A strip cut from a (111) film of a cubic crystal has the same Young's modulus $E$ at every in-plane angle, if it can shear freely through its thickness. Tilt the film normal by $\delta$ from $[111]$ towards $[1,1,-2]$, and an angle dependence appears. How far does a formula linear in $\delta$ describe it?

Linear elasticity gives $1/E=\text{const}+A\sum_i p_i^4$ for a pull along the unit vector $\mathbf p$, where $A$ measures the cubic anisotropy. Split $\mathbf p=r\,\mathbf m+s\,\mathbf n$, with $\mathbf n$ along $[111]$, $\mathbf m$ a unit vector in the (111) plane, $s=-\sin\delta\sin\theta$ and $r^2=1-s^2$. Three sums are needed:

$$\sum_i m_i^4=\tfrac12,\qquad \sum_i m_i^3n_i=\frac{\sin3\theta}{3\sqrt2},\qquad \sum_i m_i^2n_i^2=\tfrac13 .$$

The angle of $\mathbf m$ differs from $\theta$ only at order $\delta^2$, which affects the result at third order. To second order, then,

$$\sum_i p_i^4=\tfrac12(1-2s^2)+\frac{4s\sin3\theta}{3\sqrt2}+2s^2 ,$$

and the change from the (111) value is

$$\frac{\Delta(1/E)}{A\delta}=-\frac{4}{3\sqrt2}\sin\theta\sin3\theta+\delta\sin^2\theta+O(\delta^2).$$

The first term is the simple formula; the second estimates its error. The curves below are computed without expanding in $\delta$, using rough room-temperature stiffnesses of InSb.

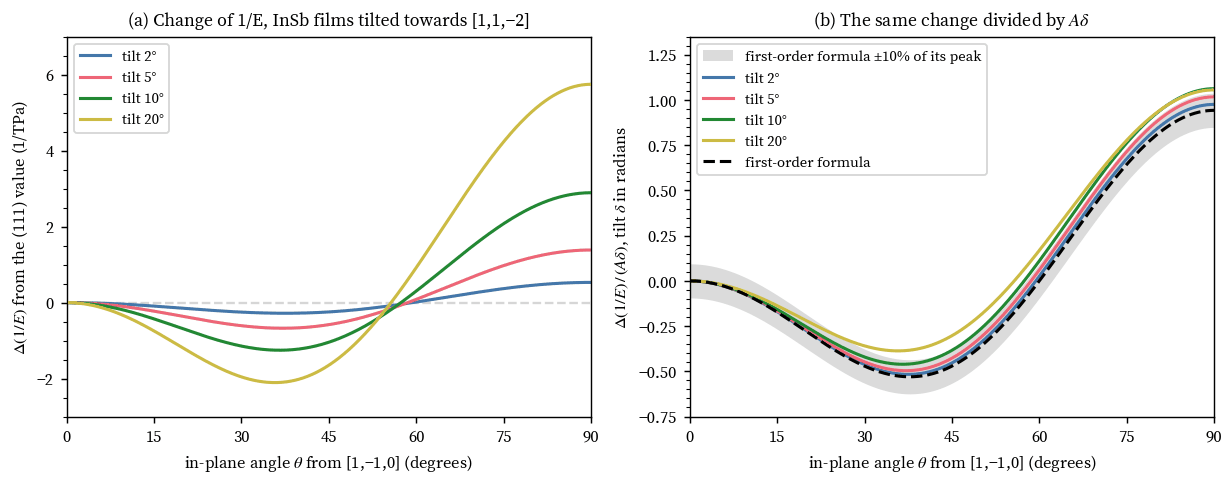

Allow an error of 10% of the simple formula's peak, $0.1\times4/(3\sqrt2)=0.094$. The error term is largest at $\theta=90°$, where it equals $\delta$. The predicted limit is therefore $\delta=0.094$ rad, or 5.4°.

Test this at the right edge of panel (b). The salmon curve ends just inside the grey band, the green one just above it. The limit lies between their tilts, as predicted, and the salmon curve stays in the band at all other angles too.

The yellow curve tests the error term itself. At 90° the two terms together give $0.943+0.349=1.292$ for a 20° tilt. Read the height that the curve actually reaches: the missing amount is the work of higher orders, which here cancel much of the second. This makes the peak a poor place to judge large tilts. Yellow and green almost meet there, but follow both back to 45° and compare their distances from the dashed line.

**Range:** for tilts up to 5° in this direction, the simple formula holds at every $\theta$ to within 10% of its peak. For InSb at 5°, that tolerance is 0.13 per TPa, only 0.8% of the untilted $1/E=16.1$ per TPa. The angular range itself is not special to InSb: $A$ has dropped out of panel (b), so the same curves serve every cubic crystal with $A\neq0$.